\section*{Antenna ratio and the Fowler--Nordheim clamp: limits and scaling}

\subsection*{1. Premises and conventions}

Setting: a polysilicon gate is etched in an HBr/O$_2$ plasma. The gate floats and is joined to a comb of polysilicon fingers over field oxide. Resist masks most of the finger tops.

\begin{itemize}
\item $a_g$ is the thin-oxide area and $S_c$ the exposed conductor area joined to it. The antenna ratio is $r=S_c/a_g$.
\item $J>0$ is the net positive plasma current density on the exposed conductor. It is constant up to Section 7.
\item $V>0$ is the voltage across the thin oxide, $d$ its thickness, and $E=V/d$.
\item The oxide carries the current density $J_F(E)=AE^2e^{-B/E}$, with constant $A,B>0$. Trapped charge is left out.
\item The barrier is triangular, which requires $V>\phi$, where $q\phi$ is the barrier height. The cathode supplies the electrons without a further voltage drop.
\end{itemize}

In the steady state, the current collected equals the current that tunnels: $S_cJ=a_gJ_F$. Hence
\begin{equation}
rJ=AE^2e^{-B/E},\qquad E=\frac{B}{\ln\left[AE^2/(rJ)\right]}.
\label{clamp}
\end{equation}
$J_F$ rises monotonically from $0$ to $\infty$ with $E$, so (\ref{clamp}) has one positive root. The antenna multiplies the oxide current by $r$; the oxide sets the voltage that passes this current.

\subsection*{2. Dimensional analysis}

The four quantities $E,\,rJ,\,A,\,B$ are built from two independent units, field and current density. Two groups remain:
\begin{equation}
x=\frac{E}{B},\qquad j=\frac{rJ}{AB^2},\qquad x^2e^{-1/x}=j .
\label{scaled}
\end{equation}
So $r$ and $J$ act through their product. Thickness is absent from $x(j)$: at fixed $rJ$ the field is independent of $d$, and $V=Ed$ is linear in $d$.

Closed form: take the square root of (\ref{scaled}) and set $u=1/(2x)$. Then $ue^u=1/(2\sqrt j)$, so
\begin{equation}
x=\frac{1}{2W\!\left(1/(2\sqrt j)\right)},
\label{lambert}
\end{equation}
where $W$ is the principal Lambert function, $We^W=$ argument.

Local exponent: from $\ln j=2\ln x-1/x$,
\begin{equation}
s\equiv\frac{\partial\ln V}{\partial\ln r}=\frac{x}{1+2x},\qquad 0<s<\frac12 .
\label{slope}
\end{equation}
The other exponents follow from $E=Bx(j)$ and $j\propto A^{-1}B^{-2}$:
\begin{equation}
\frac{\partial\ln E}{\partial\ln J}=s,\qquad
\frac{\partial\ln E}{\partial\ln A}=-s,\qquad
\frac{\partial\ln E}{\partial\ln B}=1-2s=\frac{1}{1+2x}.
\end{equation}

\subsection*{3. Small drive: the logarithmic regime}

Small $j$ means small $r$ or $J$, or large $A$ or $B$. Put $y=1/x$ and $\Lambda=\ln(1/j)$. Equation (\ref{scaled}) becomes $y=\Lambda-2\ln y$. Iterate from $y=\Lambda$:
\begin{equation}
y=\Lambda-2\ln\Lambda+\frac{4\ln\Lambda}{\Lambda}+\dots,\qquad
E=\frac{B}{\Lambda}\left(1+\frac{2\ln\Lambda}{\Lambda}+\dots\right).
\label{small}
\end{equation}
To leading order $1/E$ falls linearly in $\ln r$, with slope $-1/B$.

For a change from $r$ to $\rho r$, expand about the old root. With $\ell=\ln j$, equation (\ref{slope}) gives
\begin{equation}
\frac{dx}{d\ell}=\frac{x^2}{1+2x},\qquad
\frac{d^2x}{d\ell^2}=\frac{2x^3(1+x)}{(1+2x)^3}.
\end{equation}
Therefore
\begin{equation}
\frac{V(\rho r)}{V(r)}=1+s\ln\rho+s^2\,\frac{1+x}{1+2x}\,\ln^2\rho+\dots
\label{step}
\end{equation}
The expansion parameter is $s\ln\rho$. The second-order term is positive, so $V$ bends upward when plotted against $\ln r$.

The inverse question has a closed answer. To double the voltage, $r$ must grow by
\begin{equation}
\rho_2=\frac{(2x)^2e^{-1/(2x)}}{x^2e^{-1/x}}=4e^{1/(2x)} .
\label{double}
\end{equation}

\subsection*{4. Large drive and the crossover}

Large $j$ means large $r$ or $J$, or small $A$ or $B$. Write (\ref{scaled}) as $x=\sqrt j\,e^{1/(2x)}$ and expand the exponential:
\begin{equation}
x=\sqrt j+\frac12-\frac{1}{8\sqrt j}+\dots,\qquad
E=\sqrt{\frac{rJ}{A}}+\frac B2+\dots
\label{large}
\end{equation}
The logarithmic law has turned into a square root. This is the limit of $J_F$ continued to all fields.

The exponent $s$ runs from $0$ to $1/2$. Define the crossover by the midpoint $s=1/4$. Equation (\ref{slope}) then gives $x=1/2$, and
\begin{equation}
r_\times=\frac{AB^2}{4e^2J}.
\label{rcross}
\end{equation}

\subsection*{5. Geometry: edge against top}

Take $N$ fingers of length $L$, width $w$ and height $h$. Each exposes two long sides and one free end; the other end joins a bus, whose own collection is left out, as is that of the gate's own sidewalls. A fraction $f$ of each top is unmasked. With the plan area $S=NLw$,
\begin{equation}
r=\frac{N\left[h(2L+w)+fLw\right]}{a_g}
=\frac{S}{a_g}\left(\frac{2h}{w}+\frac hL+f\right).
\label{geometry}
\end{equation}
Limits at fixed $S$, $L$, $h$ and $f$:
\begin{equation}
r\to\frac{2hS}{wa_g}\left(1+\frac{w}{2L}+\frac{fw}{2h}\right)\ (w\to0),\qquad
r\to\frac{S}{a_g}\left(f+\frac hL\right)\ (w\to\infty).
\end{equation}
In the second limit the leading correction is $2hS/(wa_g)$. The long sides equal the remaining terms at
\begin{equation}
w_\times=\frac{2h}{f+h/L}.
\end{equation}
For $w\ll w_\times$ the antenna is perimeter-dominated: $r\propto1/w$ at fixed plan area, while $V\propto w^{-s}$ locally.

\subsection*{6. Duration: charging, clamping and stress charge}

The fingers form a parallel-plate capacitor over field oxide of thickness $d_f$. Both oxides have permittivity $\varepsilon$, and the substrate is one equipotential. The stored charge per thin-oxide area is
\begin{equation}
\varepsilon_*E,\qquad \varepsilon_*=\varepsilon(1+\kappa),\qquad
\kappa=\frac{S}{a_g}\frac{d}{d_f}.
\end{equation}
Charge balance from $E(0)=0$ reads
\begin{equation}
\varepsilon_*\frac{dE}{dt}=rJ-J_F(E).
\label{ode}
\end{equation}
With $\tau=rJt/(\varepsilon_*B)$ this is $dx/d\tau=1-x^2e^{-1/x}/j$. The new group $\tau$ accounts for the two new quantities $\varepsilon_*$ and $t$, which bring one new unit, time.

\textbf{Short times.} At first $x=\tau$. Insert this in the loss term and integrate:
\begin{equation}
\int_0^\tau u^2e^{-1/u}\,du=\tau^4e^{-1/\tau}(1-4\tau+\dots),\qquad
x=\tau-\frac{\tau^4e^{-1/\tau}}{j}+\dots
\label{early}
\end{equation}

\textbf{Long times.} Let $E_\infty$ be the root of (\ref{clamp}). Near it, $d\ln J_F/d\ln E=1/s$. The deviation decays exponentially, with time constant
\begin{equation}
t_r=s\,t_c,\qquad t_c=\frac{\varepsilon_*E_\infty}{rJ}.
\label{relax}
\end{equation}
Here $t_c$ is the time in which the full current would charge the gate to $E_\infty$ without leakage. It marks the crossover in $t$.

Integrating (\ref{ode}) gives the stress charge per thin-oxide area:
\begin{equation}
Q=\int_0^tJ_F\,dt'=rJt-\varepsilon_*E(t)\ \to\ rJt\left(1-\frac{t_c}{t}\right)\quad(t\gg t_c).
\label{charge}
\end{equation}
So $Q$ is linear in $r$ to leading order, while for $j\ll1$ the voltage $V$ follows the logarithmic law of Section 3.

For a fixed duration $t$ and fixed $\varepsilon_*$, the condition $t=t_c$ defines a lower crossover in $r$. Eliminate $rJ$ with (\ref{clamp}): $xe^{-1/x}=\varepsilon_*/(ABt)$. Hence
\begin{equation}
x_t=\frac{1}{W(ABt/\varepsilon_*)},\qquad r_t=\frac{\varepsilon_*Bx_t}{Jt}.
\label{rt}
\end{equation}
Below $r_t$ the gate is still charging when the exposure ends; well above it the clamp holds for most of the exposure.

\subsection*{7. Finite plasma voltage: the end of linear charge growth}

Let the ion current be saturated and the electrons obey a Boltzmann law with temperature $\Theta$ in volts. Let $V_s$ be the oxide voltage at which the net current vanishes, with the flat-band and surface-potential offsets taken as constant and absorbed in $V_s$. Then $J$ becomes the saturation value, and
\begin{equation}
rJ\left[1-e^{(V-V_s)/\Theta}\right]=J_F(V/d).
\label{source}
\end{equation}
The left side falls with $V$ and the right side rises, so there is one root, and it lies below $V_s$. In units of $Bd$, the voltages $V_s$ and $\Theta$ add two groups to $x$ and $j$.

\textbf{Small $r$, thin oxide or large $V_s$.} Let $V_0$ be the constant-$J$ clamp from (\ref{clamp}). The drive drops by the fraction $\eta=e^{(V_0-V_s)/\Theta}\ll1$, so
\begin{equation}
\ln\frac{V}{V_0}=-s\,\eta+\dots
\label{weak}
\end{equation}
The charge loses the fraction $\eta$ to leading order; the logarithm of the voltage loses $s\eta$.

\textbf{Large $r$.} Set $J_s=J_F(V_s/d)$. For $rJ\gg J_s$ the bracket in (\ref{source}) is small, and
\begin{equation}
V_s-V=\Theta\frac{J_s}{rJ}+\dots,\qquad
J_F=J_s\left[1-\frac{\Theta}{V_s}\left(2+\frac{Bd}{V_s}\right)\frac{J_s}{rJ}+\dots\right].
\label{strong}
\end{equation}
Both $V$ and the stress current saturate. The linear growth of $Q$ with $r$ ends here.

\textbf{Crossover.} Define $r_h$ by half the saturation current reaching the oxide. The bracket equals $1/2$ at $V_h=V_s-\Theta\ln2$, which gives
\begin{equation}
r_h=\frac{2J_F(V_h/d)}{J}.
\label{half}
\end{equation}

\textbf{Electron temperature.} For $\Theta\to0$ the root tends to the smaller of $V_0$ and $V_s$. If $V_0>V_s$, the leading correction is $V_s-V=-\Theta\ln[1-J_s/(rJ)]$. For $\Theta\gg V_s$ the bracket becomes $(V_s-V)/\Theta$ with relative correction $-(V_s-V)/(2\Theta)$: the plasma acts as a linear resistor.

\textbf{Thickness.} At fixed $rJ$ the constant-$J$ field $E_\infty$ gives two marks:
\begin{equation}
\frac{\phi}{E_\infty}<d<\frac{V_s}{E_\infty}.
\label{window}
\end{equation}
Below the lower mark the triangular-barrier premise fails. At the upper mark the constant-$J$ voltage meets $V_s$.

\subsection*{8. Numbers for the comb}

These numbers belong to a model. The plasma chemistry enters through the assumed values $J=$ 1 A/m$^2$, $V_s=$ 12 V and $\Theta=$ 1.5 V. The oxide has the assumed parameters $A=$ 1.2 × 10⁻⁶ A/V$^2$, $B=$ 24 V/nm, $\phi=$ 3.1 V and relative permittivity 3.9. The unmasked top fraction is assumed to be $f=$ 0.05, and the field oxide is assumed to be 300 nm thick.

Given sizes: $d=$ 8 nm, $a_g=$ 0.5 $\mu$m$^2$, and $N=$ 25 fingers with $L=$ 50 $\mu$m, $w=$ 0.5 $\mu$m and $h=$ 0.2 $\mu$m. The exposure lasts 10 s.

\textbf{Geometry.} Equation (\ref{geometry}) gives $r=$ 1068. The long sides supply 93.7 \% of it. The edge--top crossover lies at $w_\times=$ 7.41 $\mu$m, above the finger width.

\textbf{Constant-$J$ clamp.} The root is $E_\infty=$ 1.138 V/nm, so $V_0=$ 9.10 V and $s=$ 0.0433. Here $\Lambda=$ 27.2. Successive truncations of $y$ in (\ref{small}) give $B/y=$ 0.8825, 1.166 and 1.139 V/nm.

\textbf{One decade in $r$.} The constant-$J$ stress current grows tenfold. The voltage rises by 1.00 V; the first-order term of (\ref{step}) gives 0.907 V, and the first two terms give 0.994 V. Doubling the voltage would need 5.18 decades in $r$.

\textbf{Narrower fingers.} Halve $w$ and double $N$, so that $S$ stays fixed. Then $r$ grows by the factor 1.94, and the constant-$J$ voltage by the factor 1.029.

\textbf{Time.} The capacitance ratio is $\kappa=$ 33.3. The charging time is $t_c=$ 1.26 ms and the final relaxation time $t_r=$ 0.0547 ms. The lower crossover is $r_t=$ 0.0957, below the comb's $r$.

\textbf{Upper crossovers.} $\log_{10}r_h=$ 5.05 for the plasma voltage and $\log_{10}r_\times=$ 13.4 for the square-root law. As $r$ rises in this model, the plasma voltage therefore takes over before the square root does.

The antenna ratio $r$ is varied in the figure, which shows the steady oxide voltage for constant $J$ and for the finite source (\ref{source}), with $d=$ 8 nm, $J=$ 1 A/m$^2$, $V_s=$ 12 V, $\Theta=$ 1.5 V and the oxide parameters above held fixed. The two curves nearly coincide at the comb's $r$ and separate towards $r_h$. Beyond it the finite-source voltage levels off below $V_s$, while the constant-$J$ voltage keeps rising.

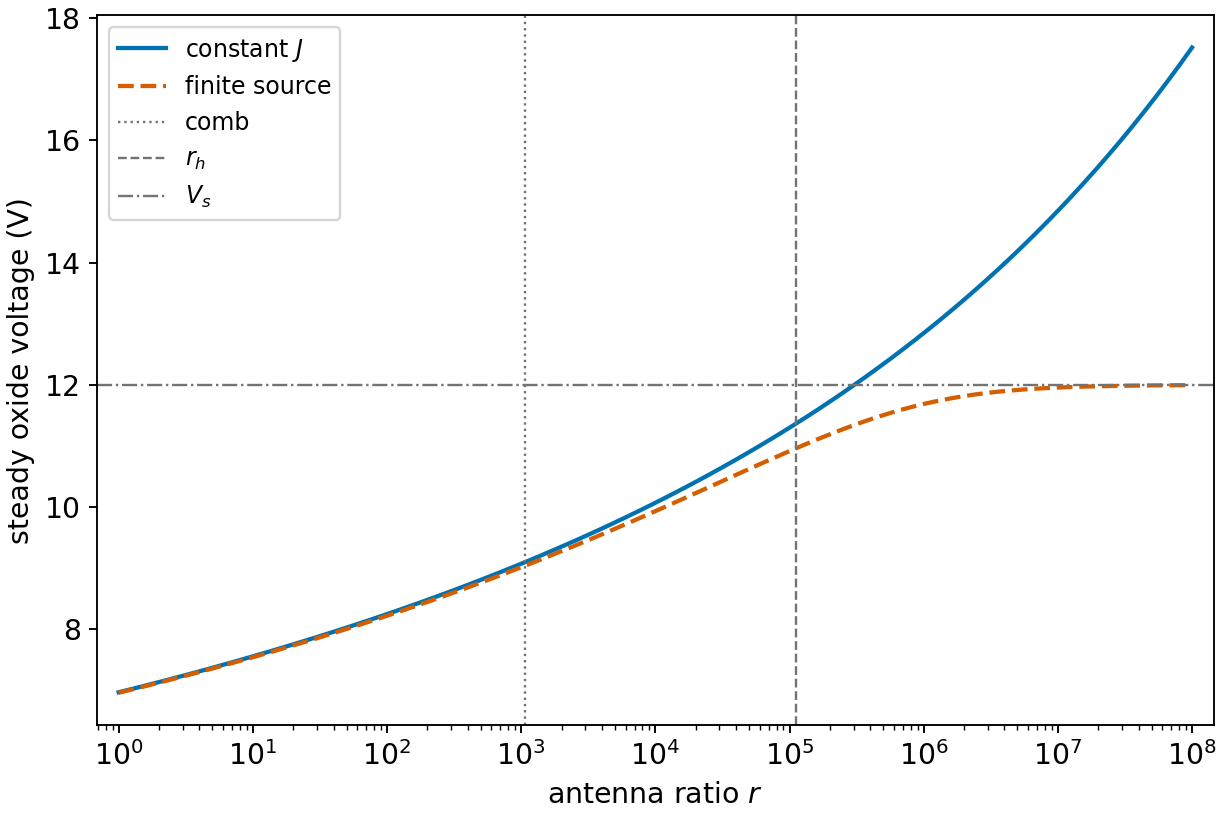

\textbf{Thickness window.} Equation (\ref{window}) gives 2.73 nm $<d<$ 10.5 nm, which contains the given thickness.

The table compares constant $J$ with the finite source (\ref{source}). The antenna ratio is given relative to the comb's $r$. The charge is the steady current density times the exposure time.

\begin{center}
\begin{tabular}{ccccc}
\hline
relative ratio & $V_0$ (V) & $V$ (V) & $rJt$ (C/cm$^2$) & $J_Ft$ (C/cm$^2$)\\
 & constant $J$ & finite source & constant $J$ & finite source\\
\hline
1/10 & 8.27 & 8.24 & 0.107 & 0.0980\\
1 & 9.10 & 9.04 & 1.07 & 0.919\\
10 & 10.1 & 9.96 & 10.7 & 7.93\\
\hline
\end{tabular}
\end{center}

In each row the finite source lowers the charge by a larger fraction than the voltage, as (\ref{weak}) gives for small $\eta$.

\subsection*{9. Regimes in order of rising $r$}

For the comb's parameters, with $\varepsilon_*$ held fixed:

\begin{enumerate}
\item $r\ll r_t$: the exposure ends during charging. $V=rJtd/\varepsilon_*$ to leading order.
\item $r_t\ll r\ll r_h$, with $\eta\ll1$: the clamp holds. $Q\simeq rJt$, and $V$ has the local exponent $s=x/(1+2x)$.
\item $r\gg r_h$: the plasma voltage holds. $V\to V_s$ and $Q\to J_st$, both independent of $r$.
\end{enumerate}

With constant $J$ the third regime is absent, and the clamp passes into $V\simeq d\sqrt{rJ/A}$ for $r\gg r_\times$.